# Dead-end conversion limit in ultraviolet curing

**Claim.** An imprint resist is cured by radicals under steady light. Its photoinitiator is used up while monomer remains, and with steady-state radicals the conversion then stops at

$$X_\infty = 1-\exp\!\left[-\frac{2k_p}{k_d}\sqrt{\frac{R_{i0}}{2k_t}}\right].$$

Brighter light lowers this limit. I derive it twice, by integrating over time and by a restart argument without an integral, and then ask what the steady-state premise does to the word "final".

## Conventions and premises

$M$ is the monomer concentration, $M_0$ its starting value, $R$ the concentration of growing radicals, and $X=1-M/M_0$. Each termination event removes two radicals, so radicals are lost at the rate $2k_tR^2$. The premises are:

1. The lamp stays on at constant intensity $I$, uniform through the film. The initiator, at concentration $P$, decays as $P=P_0e^{-k_dt}$ with $k_d=\kappa I$.
2. Each photolysed initiator molecule gives two radicals, of which a fraction $f$ starts chains. The initiation rate is $R_i=2fk_dP=R_{i0}e^{-k_dt}$, with $R_{i0}=2fk_dP_0$.
3. Monomer is consumed by propagation, $dM/dt=-k_pRM$, and $k_p$, $k_t$ and $f$ stay constant.
4. Radicals are in steady state at every instant: $2k_tR^2=R_i$.

I write $R_0=\sqrt{R_{i0}/(2k_t)}$ for the steady radical concentration at the start, and $\Lambda=\ln(M_0/M_\infty)$ for the final logarithmic loss of monomer. The claim is then $\Lambda=2k_pR_0/k_d$.

## Route 1: integrate over time

Premise 4 gives the radical concentration explicitly:

$$R(t)=\sqrt{\frac{R_{i0}e^{-k_dt}}{2k_t}}=R_0\,e^{-k_dt/2}.$$

The square root halves the decay constant, so radicals fade at half the rate constant of the initiator. I divide the propagation law by $M$ and integrate from the start:

$$\ln\frac{M_0}{M(t)}=k_pR_0\int_0^t e^{-k_ds/2}\,ds=\frac{2k_pR_0}{k_d}\left(1-e^{-k_dt/2}\right).$$

As $t\to\infty$ the bracket tends to 1, so

$$\Lambda=\frac{2k_pR_0}{k_d}=\frac{2k_p}{k_d}\sqrt{\frac{R_{i0}}{2k_t}},\qquad X_\infty=1-e^{-\Lambda}.$$

This is the claim. The route also gives the time course, $X(t)=1-\exp[-\Lambda(1-e^{-k_dt/2})]$.

## Route 2: restart the cure

Now I leave $R(t)$ unintegrated and compare the cure with a later portion of itself. Let $N(\tau)$ be the logarithmic loss of monomer during the first interval of length $\tau$.

**Restart.** At time $\tau$ the initiation rate has fallen by the factor $e^{-k_d\tau}$ and goes on decaying by the same law. Steady-state radicals depend on the current initiation rate and carry no memory. Propagation is first order in $M$, so the logarithmic loss does not depend on how much monomer is left. The second interval is therefore a fresh cure with a smaller starting rate.

**Scaling.** If the initiation rate is multiplied by a factor $a$ at every instant, $2k_tR^2=R_i$ multiplies $R$ by $\sqrt a$ at every instant. The logarithmic loss is linear in $R$, so it too is multiplied by $\sqrt a$. With $a=e^{-k_d\tau}$, the loss in the second interval is $qN(\tau)$, where $q=e^{-k_d\tau/2}$.

**Sum.** Repeating the step gives losses $N,\ qN,\ q^2N,\dots$ in successive intervals. Since $0<q<1$, the series converges:

$$\Lambda=N(\tau)\left(1+q+q^2+\cdots\right)=\frac{N(\tau)}{1-e^{-k_d\tau/2}}.$$

**Short interval.** The left side does not depend on $\tau$, so I may let $\tau\to0$. By the propagation law at the start, $N(\tau)/\tau\to k_pR_0$. The denominator divided by $\tau$ tends to $k_d/2$. Hence

$$\Lambda=\frac{k_pR_0}{k_d/2}=\frac{2k_pR_0}{k_d},$$

the same result. The factor 2 comes from the square-root scaling.

## What intensity does

Inserting $R_{i0}=2fk_dP_0$ and $k_d=\kappa I$ gives

$$\Lambda=2k_p\sqrt{\frac{fP_0}{k_t\,\kappa I}}\ \propto\ I^{-1/2}.$$

$R_{i0}$ and $k_d$ both grow in proportion to $I$. The first enters $\Lambda$ as a square root in the numerator, the second in full in the denominator, so the exponent falls as $I^{-1/2}$. The total supply of chain-starting radicals, $R_{i0}/k_d=2fP_0$, is the same at every intensity. Brighter light delivers it faster, at a higher radical concentration, where more radicals terminate per monomer molecule consumed.

For numbers I take a model resist at 1 W/cm². Its assumed parameters are $\kappa=$ 0.4 cm²/J, $P_0=$ 20 mol/m³, $f=$ 0.5, $k_p=$ 2 m³/(mol s) and $k_t=$ 200 m³/(mol s). They give $k_d=$ 0.400 s⁻¹, $R_0=$ 0.141 mol/m³ and $\Lambda=$ 1.41. The limit is $X_\infty=$ 75.7 %.

The same model at three intensities, with the time $t_{9/10}=(2\ln 10)/k_d$ at which nine tenths of $\Lambda$ is reached:

| $I$ (W/cm²) | $\Lambda$ | $X_\infty$ (%) | $t_{9/10}$ (s) |
|---|---|---|---|
| 0.25 | 2.83 | 94.1 | 46.1 |
| 1 | 1.41 | 75.7 | 11.5 |
| 4 | 0.707 | 50.7 | 2.88 |

Four times the intensity halves $\Lambda$ and shortens the cure fourfold. Within this model, speed is bought with final conversion.

The plot below shows the steady-state time course $X(t)$ at these three intensities, with $\kappa$, $P_0$, $f$, $k_p$ and $k_t$ held at the values above. The curve for 4 W/cm² rises fastest but levels off lowest, and both dimmer cures overtake it.

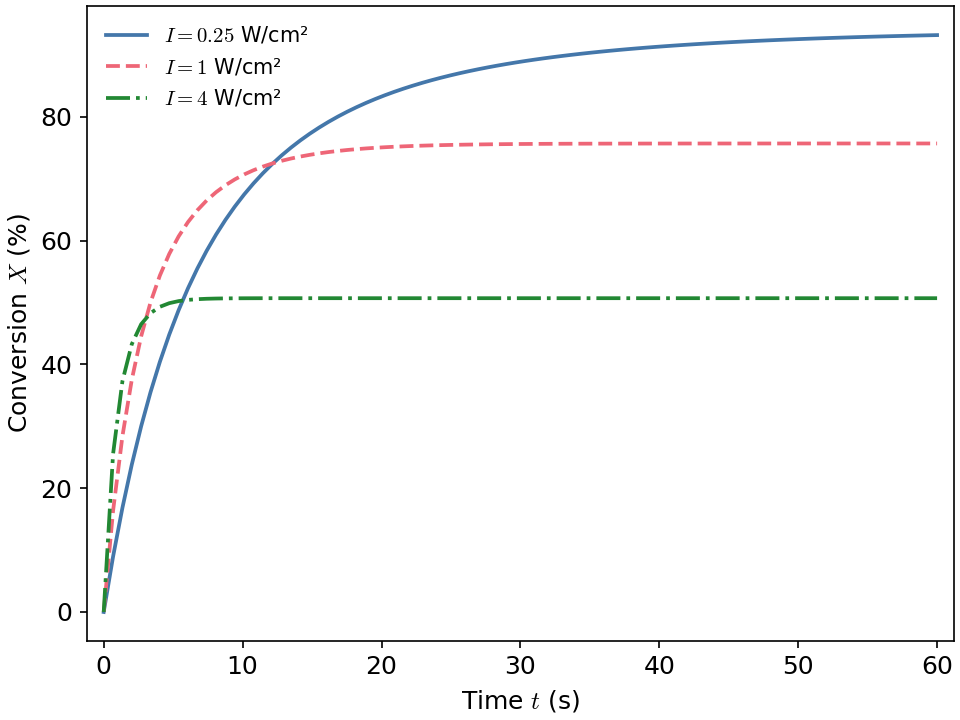

## What each route assumes

Both routes use all four premises, but in different ways.

- **Route 1** needs the explicit function $R(t)$ and its integral. It would accept another initiation history $R_i(t)$, with a new integral in place of the exponential one.
- **Route 2** needs the exponential decay for its restart, the square-root law for its scaling, and first-order propagation so that losses add without reference to $M$. Its explicit rate enters at the first instant alone. It gives the limit without first finding the time course.

Agreement between the routes checks the algebra. It cannot check premise 4, which they share, so I test that separately.

## How far the steady state carries

Without premise 4 the radical balance is

$$\frac{dR}{dt}=R_{i0}e^{-k_dt}-2k_tR^2,\qquad R(0)=0.$$

The steady solution has $|dR/dt|=k_dR/2$. Its ratio to the termination rate $2k_tR^2$ is $1/z$, where

$$z(t)=z_0e^{-k_dt/2},\qquad z_0=\frac{4k_tR_0}{k_d}.$$

In the model at 1 W/cm², $z_0=$ 283. The ratio grows from $1/z_0$ to 1 at $t^*=(2/k_d)\ln z_0=$ 28.2 s, and from there on the steady state is no longer self-consistent. The steady-state loss still to come at $t^*$ is $\Lambda/z_0=k_p/(2k_t)=$ 0.00500, a small part of $\Lambda$ here.

The full balance can be solved. Setting $R=u'/(2k_tu)$, with $u(0)=1$ and $u'(0)=0$, turns it into the linear equation $u''=2k_tR_{i0}e^{-k_dt}u$. In the variable $z$ this is the modified Bessel equation of order zero, and the starting conditions select

$$u=z_0\left[K_1(z_0)I_0(z)+I_1(z_0)K_0(z)\right],$$

where $I_n$ and $K_n$ are modified Bessel functions. Since $k_pR=\frac{k_p}{2k_t}\frac{d}{dt}\ln u$, the conversion is

$$X(t)=1-u(t)^{-k_p/(2k_t)}.$$

This gives 75.8 % at $t^*$ and 76.4 % at $10t^*$, against the steady-state limit of 75.7 %. Between those two times the conversion rises by 0.57 percentage points.

As $t\to\infty$, however, $z\to0$ and $K_0(z)$ diverges like $-\ln z=k_dt/2-\ln z_0$. Then $u$ grows linearly in $t$ at long times, so the remaining monomer fraction $1-X=u^{-k_p/(2k_t)}$ falls as $t^{-k_p/(2k_t)}$, and $X\to1$. The leftover radicals decay as $1/(2k_tt)$, too slowly for their time integral to converge.

So $X_\infty$ is the end point of the steady-state model. In the full balance with these parameters it marks a plateau, above which conversion creeps towards 1.